The surface of a model metal carries long parallel stripes of equal width $a$, with alternating work functions. Just outside it, the electrostatic potential is $+V/2$ for $0<x<a$ and $-V/2$ for $-a<x<0$, and so on periodically, with sharp boundaries. The curves give the calculated energy of an electron above this surface, including the attraction by its image charge.

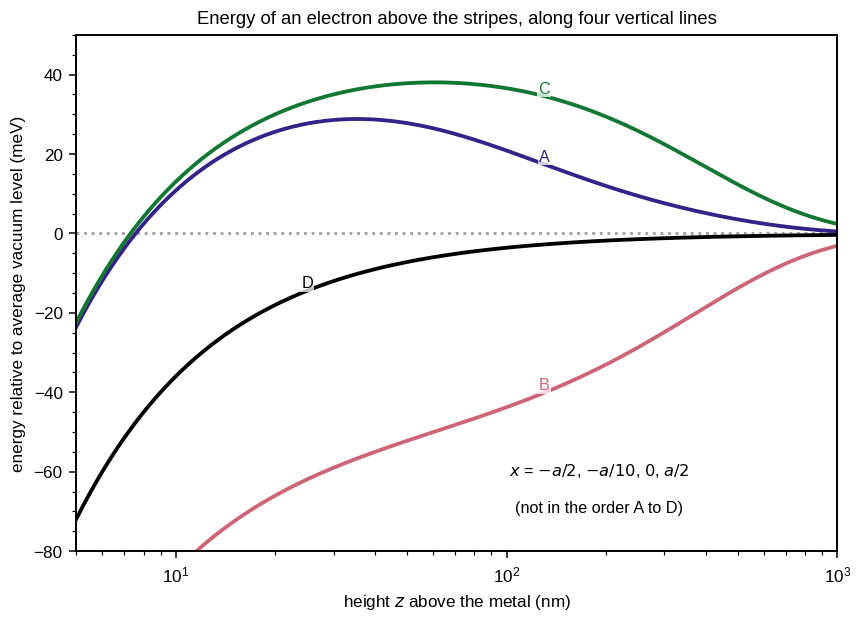

**Exercise.** With the surface average as zero, the potential of the stripes is

$$\varphi(x,z)=\frac{V}{\pi}\arctan\frac{\sin(\pi x/a)}{\sinh(\pi z/a)},$$

and the image energy is $-e^2/(16\pi\varepsilon_0 z)=-(360\ \mathrm{meV\,nm})/z$. Neither $V$ nor $a$ is given. Assign the four curves to their lines, then determine the stripe width $a$.

**Solution.** *Assignment.* Above the boundary $x=0$ the stripe potential vanishes at every height, leaving only the image energy. At 10 nm this is $-36$ meV, which picks out D. An electron has energy $-e\varphi$ in the stripe potential, so the line $x=a/2$ lies lowest: B. The other two lines stand above a stripe of negative potential. The sine is larger at its centre, so the higher curve, C, belongs to $x=-a/2$ and A to $x=-a/10$.

*Removing the image.* B and C have equal image energies and opposite stripe energies. Their vertical gap is therefore purely electrostatic:

$$\Delta(z)=\frac{2eV}{\pi}\arctan\frac{1}{\sinh(\pi z/a)}.$$

*Contrast.* For $z\ll a$ the gap falls linearly from $eV$, as $\Delta\approx eV(1-2z/a)$. Where B enters through the bottom of the frame, at about 12 nm, the gap is about 98 meV. At 100 nm it is about 80 meV. Continuing this line to the surface gives

$$eV\approx98+\frac{98-80}{100-12}\times12\approx100\ \mathrm{meV}.$$

*Width.* The gap has halved when the arctangent equals $\pi/4$, hence when $\sinh(\pi z/a)=1$, or $z=0.28\,a$. Move a vertical ruler to the right until B and C are 50 meV apart. It stops just short of the 300 nm tick, at about 280 nm, so

$$a\approx\frac{280\ \mathrm{nm}}{0.28}\approx1.0\ \mathrm{\mu m}.$$

*Check.* Close above the centre of a stripe, the stripe field is nearly $V/a$. The maximum of C lies where its outward force balances the image force:

$$\frac{eV}{a}=\frac{360\ \mathrm{meV\,nm}}{z^2}.$$

With the values found, this puts the summit at 60 nm, which the green curve confirms. Its height, 38 meV, is $eV/2$ less 6 meV for the image and 6 meV for the fall of the stripe energy, so $eV\approx100$ meV again. The summit alone thus yields both $V$ and $a$, but it is a poor ruler for the width, because it is so flat: even with $V$ known, reading it at 50 or 70 nm would give $a\approx0.7$ or $1.4\ \mathrm{\mu m}$. The halving of the gap measures the width much more sharply.